Faradaic removal of a tantalum barrier with oxygen evolution

PROBLEM

A model tantalum barrier film is the anode in electrochemical mechanical polishing. The anodic current oxidises the metal, with water supplying the oxygen of the oxide, and the pad carries the oxide away. Part of the current evolves oxygen instead.

Conventions. The current density j is positive when anodic and refers to the geometric area of the film. The removal rate v is positive when the metal surface recedes. The elementary charge is e > 0, and the Faraday constant is F = N_A e. The current efficiency η is the fraction of j that oxidises tantalum. Intermediate values are printed rounded and carried unrounded.

Premises.
1. Tantalum oxidation and oxygen evolution are the two electrode reactions on the film.
2. Every electron given up by tantalum enters the circuit, and no tantalum leaves unoxidised.
3. The oxide on the metal has reached a steady state: its content of tantalum in each valence is constant in time.
4. Current density, oxygen flux and film thickness are uniform over the area.

Data.
- Current density: j = 2 mA/cm²
- Collected oxygen flux: Φ = 1.2 × 10¹⁵ molecules per cm² and second
- Mass of a tantalum atom: m = 180.948 amu
- Mass density of the film, an assumed model parameter: ρ = 16 g/cm³
- Initial thickness of metallic tantalum: d = 25 nm

In parts (a) to (c) the collector catches all the oxygen.

(a) Atoms leave in several valences n_i, with atom fractions x_i. Derive the removal rate v.

(b) All tantalum leaves as Ta(V). Find η, v and the time needed to consume the metallic film. How much metal remains if the current is stopped at the time calculated with η = 1?

(c) In a model variant, j and Φ are unchanged, but an assumed atom fraction 0.3 leaves as Ta(IV) and the rest as Ta(V). Find v. What changes if the number 0.3 denotes the share of the metal-oxidising current that produces Ta(IV)?

(d) A second run has the same j and the same collected flux Φ. It removes 17.9 nm of metal in 60 s. Ta(IV) and Ta(V) are the possible products. Find the atom fraction of Ta(IV), first with complete gas collection, then with a collector that catches a fraction c = 0.95 of the oxygen.

SOLUTION

(a) The removal rate

The electron counts come from the balanced half-reactions. For oxidation to Ta(V),

2 Ta + 5 H₂O → Ta₂O₅ + 10 H⁺ + 10 e⁻,

so each tantalum atom releases 5 electrons. Oxygen keeps the oxidation state −II as it passes from water into the oxide, and therefore adds nothing to the count. For oxygen evolution,

2 H₂O → O₂ + 4 H⁺ + 4 e⁻,

so each oxygen molecule accounts for 4 electrons.

Let N be the number of tantalum atoms that leave per unit area and time. Of these, x_i N leave in valence n_i. Because the oxide content is steady, the electrons released by tantalum per unit area and time number

Σ x_i n_i N = n_eff N, with n_eff = Σ x_i n_i and Σ x_i = 1.

The charge balance of the anode is then

j = e (n_eff N + 4Φ).  (1)

The first term is the metal-oxidising current density, which equals ηj by definition. Hence

N = ηj/(n_eff e), and η = 1 − 4eΦ/j.  (2)

The steady oxide also fixes the atom balance: as many atoms enter the oxide from the metal as leave it. A metal surface receding at the rate v supplies ρv/m atoms per unit area and time, so N = ρv/m. Inserting this in (2) gives

v = ηjm/(n_eff e ρ) = ηjM/(n_eff F ρ).  (3)

The second form follows from M = N_A m and F = N_A e. The units are

(A/cm²)(g)/(C · g/cm³) = cm/s,

since 1 A = 1 C/s.

(b) Removal as Ta(V)

The oxygen flux carries the current density

4eΦ = 0.7690 mA/cm².

Equation (2) then gives the current efficiency

η = 1 − (0.7690 mA/cm²)/(2 mA/cm²) = 0.6155.

With n_eff = 5, the atom flux is

N = ηj/(5e) = 1.537 × 10¹⁵ cm⁻² s⁻¹.

The film contains

ρ/m = 5.325 × 10²² atoms per cm³.

The quotient of these two quantities is the removal rate:

v = N/(ρ/m) = 0.2886 nm/s = 17.3 nm per minute.

The metallic film is consumed after

t = d/v = (25 nm)/(0.2886 nm/s) = 86.6 s.

The charge passed per unit area in this time is jt = 173 mC/cm². It includes the charge spent on oxygen.

Setting η = 1 assigns all of this current to tantalum. The calculated time becomes

t₁ = 5eρd/(mj) = 53.3 s.

During t₁ the actual rate removes vt₁ = ηd. The remaining metal thickness is therefore

d − vt₁ = (1 − η)d = 9.61 nm.

The unconsumed fraction of the film equals the fraction of the current that evolves oxygen.

(c) Two valences

Equation (2) for η contains j and Φ but no valence, so η keeps its value from part (b). The atom fractions give

n_eff = 5(1 − x₄) + 4x₄ = 5 − x₄ = 4.70.

Equation (3) yields

v = 0.3070 nm/s,

and the film is consumed in 81.4 s. The rate exceeds that of part (b) by the factor 5/n_eff = 1.064, because the same metal-oxidising charge is divided among more atoms.

Now let y_i be the share of the metal-oxidising current that produces valence n_i. This share releases y_i ηj/(n_i e) atoms per unit area and time. Summing over the valences gives

N = (ηj/e) Σ y_i/n_i.

Comparison with (2) shows that

1/n_eff = Σ y_i/n_i.  (4)

Atom fractions thus enter through an arithmetic mean, and current shares through a harmonic mean. The two statements agree when the fractions are converted by

y_i = x_i n_i/n_eff,

which is the charge released into valence n_i divided by the total charge released by tantalum.

For y₄ = 0.3, equation (4) gives

n_eff = 1/[(1 − y₄)/5 + y₄/4] = 4.651,

v = 0.3102 nm/s.

The corresponding atom fraction is x₄ = y₄ n_eff/4 = 0.349. It is larger than y₄ because an atom leaving as Ta(IV) requires less charge than the average atom.

(d) Valence from depth and gas

The measured removal rate is

v = (17.9 nm)/(60 s) = 0.2983 nm/s,

which corresponds to the atom flux

N = ρv/m = 1.589 × 10¹⁵ cm⁻² s⁻¹.

Dividing the charge balance (1) by eN gives a count per removed tantalum atom:

n_eff = z − 4r, with z = j/(eN) and r = Φ/N.  (5)

Here z is the number of electrons in the external circuit per removed atom, and r is the number of oxygen molecules per removed atom. The data give

z = 7.858 and r = 0.7554.

Since z is greater than 5, no mixture of Ta(IV) and Ta(V) can account for the whole current. The depth and the current determine z, while the gas flux supplies the part to be subtracted:

n_eff = 7.858 − 4 × 0.7554 = 4.836.

For the two permitted valences, n_eff = 5 − x₄. Complete gas collection therefore gives

x₄ = 5 − n_eff = 0.164.

If the collector catches the fraction c, the oxygen flux at the film is Φ/c, and r must be replaced by r/c. Equation (5) then gives

n_eff = z − 4r/c = 4.677,

x₄ = 0.323.

The change in the inferred atom fraction is

Δx₄ = 4r(1/c − 1) = 0.159.

The uncollected oxygen had been counted as charge released by tantalum. Correcting for it lowers the mean valence and raises the inferred fraction of Ta(IV).

The plot below shows the inferred atom fraction x₄ against the collected fraction c, with j = 2 mA/cm², the collected flux Φ = 1.2 × 10¹⁵ cm⁻² s⁻¹ and the measured rate v = 0.2983 nm/s held fixed. As c falls from complete collection to the marked value 0.95, x₄ rises from 0.164 to 0.323, and it climbs further for a less complete collection.

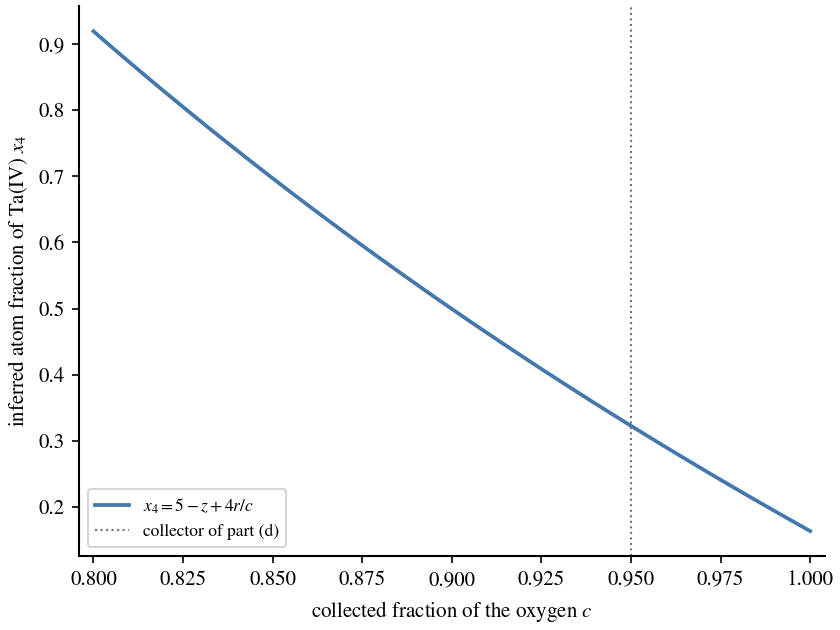

RESULTS

For the model film with its assumed density:

- Ta(V) alone: η = 0.615, v = 0.289 nm/s, and the metal is consumed in 86.6 s.
- Atom fraction 0.3 as Ta(IV): v = 0.307 nm/s.
- Current share 0.3 to Ta(IV): v = 0.310 nm/s.
- Second run: x₄ = 0.164 with complete gas collection, and x₄ = 0.323 with the collected fraction 0.95.